Gas-switching contrast: a wrong attempt with τ = V/Q, and its repair

On the setting. A dicing process alternates SF₆ and C₄F₈ at a pressure p = 15 Pa and a total flow Q = 1200 sccm. The full period is T = 3 s, and each gas is fed alone for T/2. The model chamber has an assumed volume V = 0.06 m³ and an assumed uniform gas temperature θ = 350 K; the results below are this model's. One sccm is the amount of ideal gas per minute that occupies 1 cm³ at the standard state, taken here as p₀ = 101325 Pa and θ₀ = 273.15 K.

On "well mixed". The gas is ideal, and the pump removes it at the composition of the chamber. Pressure, temperature and total flow are constant, and the feed switches instantly. Molecules neither dissociate, react nor stick to the walls. The SF₆ mole fraction x has a peak x₊ and a trough x₋ in the periodic state, and the contrast is C = x₊ − x₋.

The wrong attempt (primes mark its results). Read the flow as Q = 20 cm³/s, divide the volume by it, and insert this residence time in the contrast formula derived below:

τ′ = V/Q = 3000 s,   (W1, wrong)

C′ = tanh(T/(4τ′)) = 2.50 × 10⁻⁴.   (W2, wrong)

The fraction would move between x₋′ = 0.4999 and x₊′ = 0.5001. The false conclusion is that the etch step and the passivation step see nearly the same mixture.

The symptom. Count molecules, with k the Boltzmann constant. The number in the chamber and the number fed per unit time are

N = pV/(kθ) = 1.86 × 10²⁰,

Ṅ = p₀Q/(kθ₀) = 5.37 × 10²⁰ s⁻¹.

One SF₆ half-cycle therefore admits ṄT/2 = 4.33 N molecules. At constant N the pump also removes Ṅ molecules per unit time, of which at most the fraction x₊′ would be SF₆. The chamber would have to gain at least

(ṄT/2)(1 − x₊′) = 2.16 N

molecules of SF₆. That is more than its entire content, whereas (W2) claims a gain of C′N = 2.50 × 10⁻⁴ N. The attempt violates the conservation of molecules.

The faulty line. It is (W1). The quotient V/Q has the dimension of time, so a check of units does not catch it. But V is a volume of gas at p and θ, while Q is a volume per unit time at p₀ and θ₀. To hold the Ṅτ′ molecules that (W1) implies, the chamber would need a pressure p₀θ/θ₀ = 1.30 × 10⁵ Pa in place of 15 Pa.

The mended balance. Let u be the SF₆ fraction of the feed, equal to 1 in the first half-cycle and 0 in the second. The number of SF₆ molecules is Nx, so

N dx/dt = Ṅu − Ṅx.

Dividing by N gives

dx/dt = (u − x)/τ,   (1)

τ = N/Ṅ = (V/Q)(p/p₀)(θ₀/θ).   (2)

Equivalently τ = V/S, where S = Q(p₀/p)(θ/θ₀) = 0.173 m³/s is the volume flow at chamber conditions.

On "periodic state". Put a = exp(−T/(2τ)), and count t from the start of each half-cycle. With SF₆ on, (1) gives the rise x = 1 − (1 − x₋)exp(−t/τ). With SF₆ off, it gives the decay x = x₊ exp(−t/τ). Each branch must end where the other begins:

x₊ = 1 − (1 − x₋)a,   x₋ = a x₊.

Hence x₊ = 1/(1 + a) and x₋ = a/(1 + a). The difference between any two solutions of (1) shrinks by the factor a² per period, so every initial composition approaches this state.

On the 4 in the argument. Subtract, then multiply numerator and denominator by exp(T/(4τ)):

C = (1 − a)/(1 + a) = tanh(T/(4τ)).   (3)

One factor of 2 comes from the half-cycle, the other from the identity (1 − exp(−y))/(1 + exp(−y)) = tanh(y/2). Since x₊ + x₋ = 1, the extremes are (1 ± C)/2.

The count, repeated. The SF₆ gained during the rise is Ṅ times the integral of 1 − x over the half-cycle, which is Ṅτ(1 − x₋)(1 − a) = ṄτC. This equals the change in content, NC, when τ = N/Ṅ. Equation (2) thus removes the symptom.

The size of the error. Equations (2) and (3) give

τ = 0.347 s,   C = 0.974,

with x swinging between 0.013 and 0.987. The wrong residence time is too long by the factor (p₀/p)(θ/θ₀) = 8660, of which 6755 comes from pressure and 1.28 from temperature. The wrong contrast is too small by the factor 3900. This is less than the error factor of τ because tanh is concave for positive arguments.

On stopping halfway. Converting the pressure but leaving the gas at θ₀ gives a residence time of 0.444 s and a contrast of 0.934, still too low by 4.1 percent.

On choosing the period. Inverting (3), a contrast of at least C₁ requires T ≥ 4τ artanh C₁. For C₁ = 0.9 the shortest period is 2.04 s, which the 3 s cycle exceeds. The wrong residence time would have demanded 1.77 × 10⁴ s.

The wrong contrast rises in the same way as the correct one, but at periods longer by the factor 8660, so at T = 3 s it has barely left zero while the correct one is already above C₁. The curves show (3) against the period on a logarithmic axis, at fixed p, Q, V and θ, for τ = 0.347 s, for τ′ = 3000 s and for the halfway value of 0.444 s. The halfway curve is displaced from the correct one only by the temperature factor 1.28.

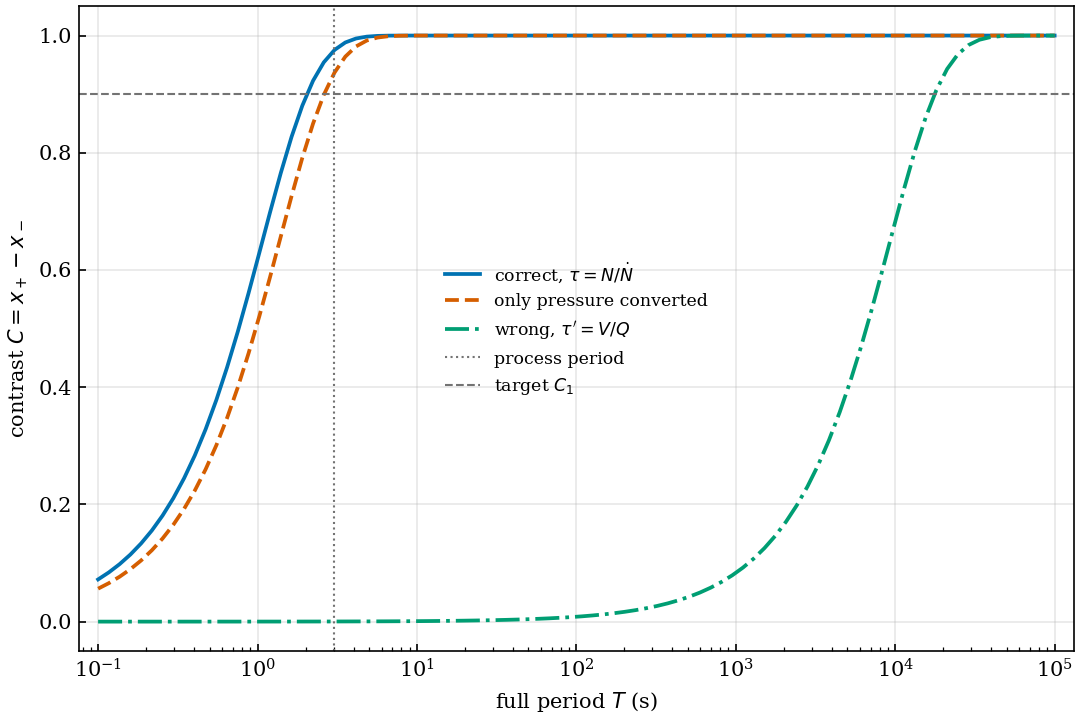

